Dear colleague,

You asked how $C_{11}-C_{12}$ of rock-salt KCl follows from a computed stress when the pseudopotentials carry a nonlinear core correction. I start with a derivation that is wrong.

**Conventions and model**

Stress is $\sigma_{ab}=\Omega^{-1}\,\partial E/\partial\varepsilon_{ab}$, positive in tension, with $\mathbf r\to(1+\varepsilon)\mathbf r$, cell volume $\Omega$ and fixed fractional ion positions. The functional is a spin-unpolarised LDA, $E_{xc}=\int_\Omega f(n_v+n_c)\,d^3r$, with $V_{xc}=f'(n)$. Periodic functions have coefficients $g(\mathbf G)=\Omega^{-1}\int_\Omega g\,e^{-i\mathbf G\cdot\mathbf r}d^3r$. The core charge $\rho_I(r)$ of ion $I$ has the form factor $\rho_I(G)=\int\rho_I(r)\,e^{-i\mathbf G\cdot\mathbf r}d^3r$ over all space, so

$$n_c(\mathbf G)=\frac1\Omega\sum_I e^{-i\mathbf G\cdot\mathbf R_I}\rho_I(G).$$

For numbers I use a model crystal with the compiled KCl lattice constant, 6.29 Å (300 K, Wikipedia), and the compiled $C_{11}=$ 40.78 GPa and $C_{12}=$ 6.9 GPa (Oses 2018). Its correct total stress is assumed to vanish without strain and to follow these constants linearly. The applied strain is $\mathrm{diag}(e,-e,0)$ with $e=$ 0.01, for which

$$\sigma_{xx}=(C_{11}-C_{12})\,e,\qquad \sigma_{yy}=-\sigma_{xx},\qquad \sigma_{zz}=0.$$

The model's densities are assumed too: 8 valence electrons per formula unit, spread uniformly, and on each ion a rigid partial core of 2 electrons,

$$\rho(r)=\frac{105\,Z_c}{32\pi r_c^3}\left(1-\frac{r^2}{r_c^2}\right)^2\quad(r<r_c),$$

zero outside $r_c=$ 1.0 Å. The functional is exchange alone, $V_x=-(3n/\pi)^{1/3}$ in Hartree atomic units.

**The wrong attempt**

*Everything in this section leads to a wrong answer.* Strain carries the valence charge along, so $\partial n_v(\mathbf G)/\partial\varepsilon_{ab}=-\delta_{ab}n_v(\mathbf G)$. The core is rigid, so "only its form factor changes":

$$\frac{\partial n_c(\mathbf G)}{\partial\varepsilon_{ab}}=-\frac1\Omega\sum_I e^{-i\mathbf G\cdot\mathbf R_I}\rho_I'(G)\frac{G_aG_b}{G}\qquad\text{(wrong)}.$$

This gives

$$\Omega\sigma^{xc}_{ab}=\delta_{ab}\Big[E_{xc}-\int_\Omega V_{xc}n_v\,d^3r\Big]-\sum_I\sum_{\mathbf G\ne0}V_{xc}(\mathbf G)^*e^{-i\mathbf G\cdot\mathbf R_I}\rho_I'(G)\frac{G_aG_b}{G}\qquad\text{(wrong)}.$$

With this expression in the total stress, the model returns $\sigma_{xx}=$ −148 GPa. Division by $e$ yields $C_{11}-C_{12}=$ −1.48 × 10⁴ GPa, which is wrong.

**The symptom**

Set $e=0$. The energy is stationary there, yet the computed stress is −148 GPa on each diagonal component. Under the strain, $\sigma_{zz}$ has this same value to first order in $e$, where it should vanish.

**The faulty line**

The fault is the derivative of $n_c(\mathbf G)$. A rigid core keeps its charge, but $n_c(\mathbf G)$ is a coefficient per volume, and its prefactor $1/\Omega$ changes with strain. At $\mathbf G=0$ this is plain: $n_c(0)$ is the core charge per cell divided by $\Omega$, so it must fall when the cell expands. The faulty line leaves it constant.

**The mended derivation**

To first order, $\partial\Omega/\partial\varepsilon_{ab}=\delta_{ab}\Omega$ and $\partial G/\partial\varepsilon_{ab}=-G_aG_b/G$, while $\mathbf G\cdot\mathbf R_I$ stays fixed. Hence

$$\frac{\partial n_c(\mathbf G)}{\partial\varepsilon_{ab}}=-\delta_{ab}n_c(\mathbf G)-\frac1\Omega\sum_I e^{-i\mathbf G\cdot\mathbf R_I}\rho_I'(G)\frac{G_aG_b}{G}.$$

In fractional coordinates the energy is $\Omega$ times the cell average of $f$, so

$$\frac{\partial E_{xc}}{\partial\varepsilon_{ab}}=\delta_{ab}E_{xc}+\Omega\sum_{\mathbf G}V_{xc}(\mathbf G)^*\frac{\partial\,[n_v(\mathbf G)+n_c(\mathbf G)]}{\partial\varepsilon_{ab}}.$$

Inserting both derivatives and using $\Omega\sum_{\mathbf G}V_{xc}(\mathbf G)^*n(\mathbf G)=\int_\Omega V_{xc}n\,d^3r$ gives

$$\boxed{\Omega\sigma^{xc}_{ab}=\delta_{ab}\Big[E_{xc}-\int_\Omega V_{xc}(n_v+n_c)\,d^3r\Big]-\sum_I\sum_{\mathbf G\ne0}V_{xc}(\mathbf G)^*e^{-i\mathbf G\cdot\mathbf R_I}\rho_I'(G)\frac{G_aG_b}{G}}$$

The last sum arises because the core does not deform with the lattice.

**The size of the error**

Wrong minus correct stress is $\delta_{ab}X$, with

$$X=\frac1\Omega\int_\Omega V_{xc}n_c\,d^3r.$$

The model's cores do not overlap, so with two ions per formula unit and $\Omega=a^3/4$,

$$X=\frac{8\pi}{\Omega}\int_0^{r_c}V_x\big(n_v+\rho(r)\big)\,\rho(r)\,r^2\,dr.$$

This is the −148 GPa found above. The strain is traceless, so $\Omega$ and with it the model's $X$ are unchanged to first order in $e$. The two ways of reading the elastic constant then compare as follows.

| Reading of $C_{11}-C_{12}$ | With the slip (GPa) | Mended (GPa) | Error (GPa) |
|---|---|---|---|
| $\sigma_{xx}/e$ | −1.48 × 10⁴ | 33.9 | −1.48 × 10⁴ |
| $(\sigma_{xx}-\sigma_{yy})/(2e)$ | 33.9 | 33.9 | 0 |

The error of the first reading is $X/e$: it grows as the strain is made smaller and changes sign with $e$. In the second reading the isotropic error cancels. A correct $C_{11}-C_{12}$ from the stress difference therefore does not show that the core term is right; the stress of the unstrained cell, compared with the slope of the energy, tests it.

The comparison of the two readings of $C_{11}-C_{12}$ is plotted against the strain $e$, both taken from the stress with the slip, for fixed cores of 2 electrons and $r_c=$ 1.0 Å. The first reading is negative and is shown by its magnitude, which rises as $1/e$ towards small strain. The second stays at the correct 33.9 GPa throughout and gives no sign of the missing term.

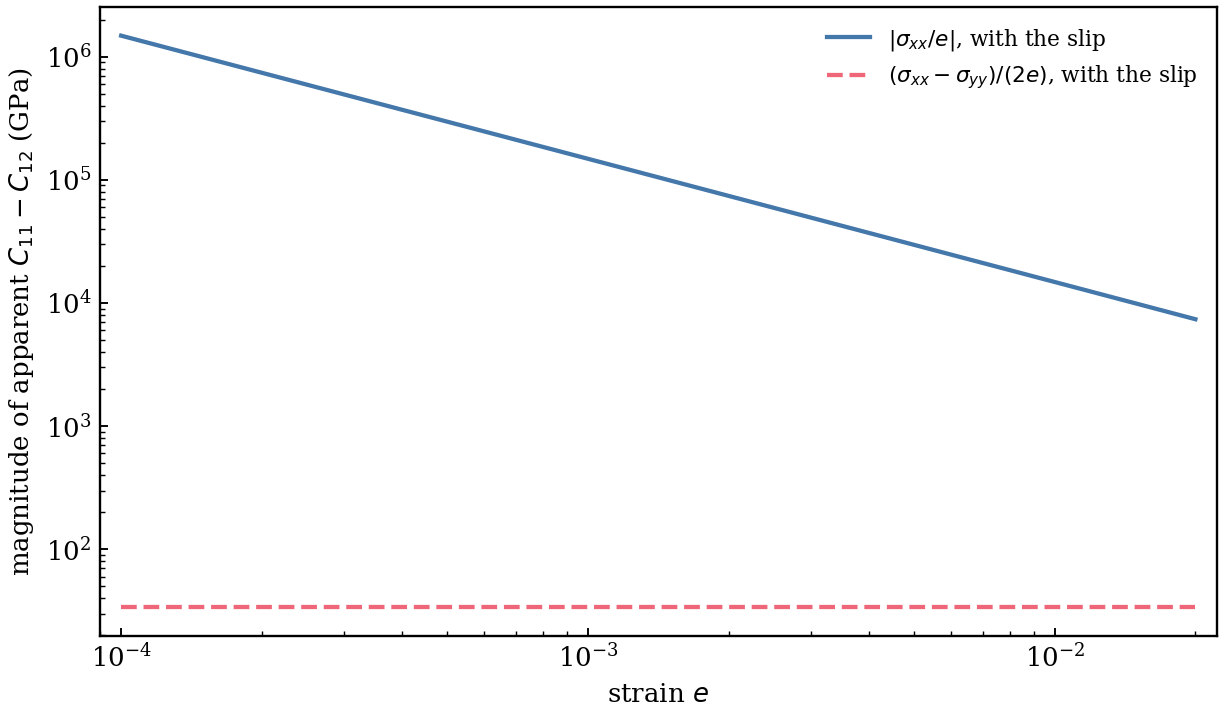

